Premises and signs

A unipolar Schottky diode is taken as a thermionic barrier in series with a specific resistance R (resistance times area). The current density J and the terminal voltage V_F are positive in the forward direction. The elementary charge is q, Boltzmann's constant is k, and V_T = kT/q. Barrier and resistance share one temperature T, which is imposed from outside. The barrier height qφ and the Richardson constant A* depend on neither temperature nor bias, and the ideality factor is 1. The resistance is independent of J and follows R = R_r (T/T_r)^a with a > 0, where R_r is its value at a reference temperature T_r. The diode law is then

J = J_s [exp((V_F − JR)/V_T) − 1],  J_s = A*T² exp(−φ/V_T).  (1)

Partial derivatives with respect to T are taken at fixed J unless stated otherwise.

1. Beside the "−1" in the diode law

Problem. Solve (1) for V_F. Isolate the part that comes from the −1, and bound both this part and its temperature derivative.

Solution. Inversion gives V_F = V_T ln(1 + J/J_s) + JR. Put s = J_s/J. The logarithm splits into ln(1/s) + ln(1 + s), and ln(1/s) = φ/V_T − ln(A*T²/J). Hence

V_F = φ − V_T ln(A*T²/J) + JR + δ,  δ = V_T ln(1 + s).

Since 0 < ln(1 + s) < s, the remainder δ lies between 0 and V_T s. Its slope needs a separate bound, because J_s itself varies with temperature: T dJ_s/dT = (2 + φ/V_T) J_s. Differentiation gives

∂δ/∂T = (k/q) [ln(1 + s) + (2 + φ/V_T) s/(1 + s)],

which lies between 0 and (k/q)(3 + φ/V_T)s. We define the working range by

(3 + φ/V_T)s ≪ 1 and J < A*T².  (2)

The first condition makes δ small against V_T and its slope small against k/q. We drop δ from here on and use

V_F = V_j + JR,  V_j = φ − V_T ln(A*T²/J).  (3)

The second condition keeps the logarithm positive, so that the voltage V_j across the barrier stays below φ.

2. Beside the number 2

Problem. Find the temperature coefficient of each term of (3), and trace every contribution to its source.

Solution. Temperature enters V_j twice. The factor V_T has the derivative k/q and contributes −(k/q) ln(A*T²/J). The T² inside the logarithm has the logarithmic derivative 2/T and contributes −2V_T/T = −2k/q. The constant φ contributes nothing. Thus

∂V_j/∂T = −(k/q) [2 + ln(A*T²/J)].

The 2 is the exponent of T in the Richardson prefactor. In the working range the bracket is positive, so a hotter barrier passes the same current at a lower voltage.

The power law gives dR/dT = aR/T, so the ohmic drop has the positive coefficient aJR/T. The sum is

T ∂V_F/∂T = aJR − V_T [2 + ln(A*T²/J)].  (4)

3. Beside the word "stationary"

Problem. Show that at each temperature (4) has one zero J₀ and no other. Find the sign of the coefficient on either side, first at fixed current and then at fixed voltage.

Solution. Call the right side of (4) g(J). It tends to −∞ as J → 0 and to +∞ as J → ∞. Its derivative, dg/dJ = aR + V_T/J, is positive. So g crosses zero once, at the current density that satisfies

a J₀ R = (kT/q) [2 + ln(A*T²/J₀)].  (5)

This is the zero-temperature-coefficient current density. For J < J₀, g is negative and V_F falls on heating. For J > J₀, g is positive and V_F rises. These statements describe the diode wherever (2) holds.

At fixed voltage, the changes of V_F due to J and to T must cancel. With ∂V_F/∂J = R + V_T/J this gives

(∂J/∂T) at fixed V_F = −g(J)/[T (R + V_T/J)].

The denominator is positive, so the same J₀ marks the change of sign. At fixed voltage, heating raises a current that lies below J₀ and lowers one that lies above it.

4. Beside the unknown on both sides

Problem. Solve (5) for J₀. Find the forward voltage there, and the sensitivity of J₀ to φ, R and A*.

Solution. Introduce the pure number x = aJ₀R/V_T. Substituting J₀ = xV_T/(aR) into (5) gives

x + ln x = ln z,  z = e² a R A*T²/V_T,

where e is the base of natural logarithms. This says x exp(x) = z, which defines the Lambert function W. As z is positive, there is one real solution, on the principal branch:

x = W(z),  J₀ = V_T W(z)/(aR).  (6)

To evaluate it by hand, iterate x → ln z − ln x. This map has the slope −1/x, so for x > 1 it converges from starting values near the root.

Equation (5) also reads ln(A*T²/J₀) = x − 2. The condition J₀ < A*T² is therefore x > 2, and at J₀ the ratio s equals exp(x − 2 − φ/V_T). The barrier takes the voltage φ − (x − 2)V_T and the resistance takes xV_T/a, so the forward voltage at J₀ is

V₀ = φ + 2V_T − (1 − 1/a) x V_T.  (7)

The barrier height is absent from (6). It shifts V₀ and decides whether J₀ lies in the working range, but within that range it does not move J₀.

Differentiating x + ln x = ln z gives d ln x = d ln z/(1 + x). Since z is proportional to both R and A*, and J₀ to x/R,

∂ ln J₀/∂ ln R = −x/(1 + x),  ∂ ln J₀/∂ ln A* = 1/(1 + x).  (8)

A small relative change in R thus moves J₀ x times as far as the same relative change in A*, and in the opposite direction.

5. Beside the second derivative

Problem. Is the stationary voltage a minimum or a maximum in T? How does J₀ move with temperature? Can one current hold V_F constant over a temperature interval?

Solution. Differentiating the two coefficients of Problem 2 once more gives

T² ∂²V_F/∂T² = a(a − 1)JR − 2V_T.

At J₀ we have aJ₀R = xV_T, and so

∂²V_F/∂T² = (V_T/T²) [(a − 1)x − 2].  (9)

The stationary point is a minimum if (a − 1)x > 2 and a maximum if (a − 1)x < 2. The second case includes every a ≤ 1.

For the motion of J₀, note that z varies as T^(a+1) and J₀ as x T^(1−a). Hence

d ln J₀/d ln T = (a + 1)/(1 + x) + 1 − a = [2 − (a − 1)x]/(1 + x).  (10)

The bracket of (9) reappears with its sign reversed. Where the voltage has a minimum, J₀ falls on heating, and where it has a maximum, J₀ rises.

A constant V_F would require a(a − 1)JR = 2V_T throughout the interval. The left side varies as T^a and the right side as T. The powers agree for a = 1, but then the left side vanishes and the right side does not. No current holds V_F constant over an interval, so a value of J₀ belongs to a stated temperature.

6. Beside the crossing of two forward characteristics

Problem. Find the current density J_c at which the characteristics for T₁ and T₂ > T₁ cross, and relate it to J₀.

Solution. Let ΔR = R(T₂) − R(T₁) and ΔV_T = k(T₂ − T₁)/q. Both are positive. When the two voltages (3) are equated, φ cancels and leaves

J_c ΔR = (k/q) [T₂ ln(A*T₂²/J_c) − T₁ ln(A*T₁²/J_c)].

Write ln(A*T₂²/J_c) = ln(A*T₁²/J_c) + 2 ln(T₂/T₁). The right side becomes ΔV_T ln(J_m/J_c), with

J_m = A*T₁² (T₂/T₁)^(2T₂/(T₂ − T₁)).

The equation now has the form solved in Problem 4, and

J_c = (ΔV_T/ΔR) W(J_m ΔR/ΔV_T).  (11)

At this current V_F has equal values at T₁ and T₂. By Rolle's theorem its temperature derivative vanishes somewhere between them. The zero of (4) is unique, so J_c equals J₀ at that intermediate temperature.

7. Beside the resistance

Problem. Take a uniformly doped n-type drift layer of permittivity ε. In the blocking state it is just fully depleted, with a potential drop V_B and a peak field E_m. Find its specific resistance in forward bias, taking all donors as ionised and the whole thickness as conducting. Which resistance belongs in (5) if a constant contact resistance is added?

Solution. Let the thickness be L and the donor density N. By Gauss's law the field falls linearly from E_m = qNL/ε at the contact to zero at depth L. Its integral is V_B = E_m L/2. Therefore L = 2V_B/E_m and N = εE_m²/(2qV_B). With the electron mobility μ,

R = L/(qNμ) = 4V_B²/(εμE_m³).  (12)

Once the layer is made, L and N are fixed. A mobility μ = μ_r (T/T_r)^(−a) then gives the power law assumed for R.

A temperature-independent specific resistance R_c in series adds JR_c to V_F and nothing to ∂V_F/∂T. It raises V₀ by J₀R_c and leaves J₀ unchanged. The R in (5) is thus the part that varies as T^a. If the total R + R_c is inserted, a must be replaced by the local exponent d ln(R + R_c)/d ln T = aR/(R + R_c), which restores the same product aR.

8. Beside the numbers: a β-Ga₂O₃ diode

Problem. A β-Ga₂O₃ diode has a = 1.2 and operates at 350 K. Its drift layer is sized at room temperature for V_B = 1200 V, with the field along the reciprocal crystal axis a* (unrelated to the exponent a). The compiled room-temperature static dielectric constant along this axis is 10.2 (listed by Gopalan 2020).

The remaining values are assumed parameters of a model diode: E_m = 3 MV/cm, μ_r = 100 cm²/(V s) at T_r = 300 K, A* = 40 A/(cm² K²), φ = 1.1 V and R_c = 0. The results are therefore those of the model. Find J₀ and V₀, check the working range, and describe the forward voltage between 300 K and 400 K.

Solution. Problem 7 gives L = 8 μm and N = 2.11 × 10¹⁶ cm⁻³. By (12), the specific resistance is 0.00236 Ω cm² at 300 K, which the power law turns into R = 0.00284 Ω cm² at 350 K.

At the operating temperature V_T = 30.16 mV and A*T² = 4.90 × 10⁶ A/cm². Then z = 4.09 × 10⁶ and ln z = 15.23. Starting from ln z, the iteration gives 12.50, then 12.70, and converges to x = 12.68. Equations (6) and (7) yield

J₀ = 112.2 A/cm²,  V₀ = 1.097 V.

Of this voltage, 0.778 V lies across the barrier and 0.319 V across the resistance. The barrier voltage falls by 1.09 mV/K, and the ohmic drop rises by the same 1.09 mV/K.

Both conditions (2) are met, since x > 2 and (3 + φ/V_T)s = 2.5 × 10⁻¹⁰ at J₀. The sensitivities (8) are −0.927 for R and 0.0731 for A*. By (6), doubling the resistance multiplies J₀ by 0.525, and doubling the assumed Richardson constant multiplies it by 1.05.

Equation (3) gives the following voltages at 300 K, 350 K and 400 K, in that order:

J = 20 A/cm²:  0.8344 V,  0.7826 V,  0.7298 V

J = J₀:  1.0967 V,  1.0966 V,  1.0967 V

J = 300 A/cm²:  1.5658 V,  1.6601 V,  1.7572 V

All these currents lie below A*T². At the lowest current and the highest temperature, where s is largest, (3 + φ/V_T)s is 1.5 × 10⁻⁷.

The product (a − 1)x = 2.54 exceeds 2, so by (9) the stationary voltage is a minimum. With the current held at J₀, V_F exceeds V₀ by 0.17 mV at 300 K and by 0.16 mV at 400 K. By (10), J₀ falls on heating, with d ln J₀/d ln T = −0.039. Accordingly, (11) puts the crossing of the 300 K and 350 K characteristics at 112.5 A/cm², above J₀, and that of the 350 K and 400 K characteristics at 111.9 A/cm², below it.

The three forward characteristics pass almost through the single point (J₀, V₀), since these two crossings lie only 0.6 A/cm² apart. The curves show V_F from (3) against J for the model diode, with a = 1.2 and φ = 1.1 V, at 300 K, 350 K and 400 K. To the left of the crossings the barrier sets the temperature dependence and the hottest diode has the lowest voltage; to the right the rising resistance prevails and the order is reversed.

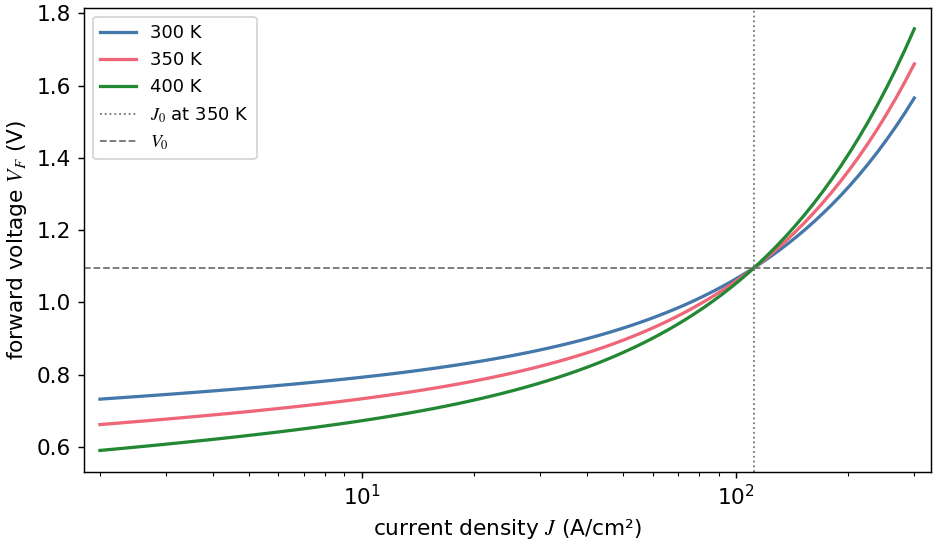

At 350 K the forward voltage of the model diode is thus stationary at 112 A/cm². Below this current density it falls on heating, with a coefficient from (4) of −1.05 mV/K at 20 A/cm². Above it the voltage rises, with a coefficient of 1.92 mV/K at 300 A/cm².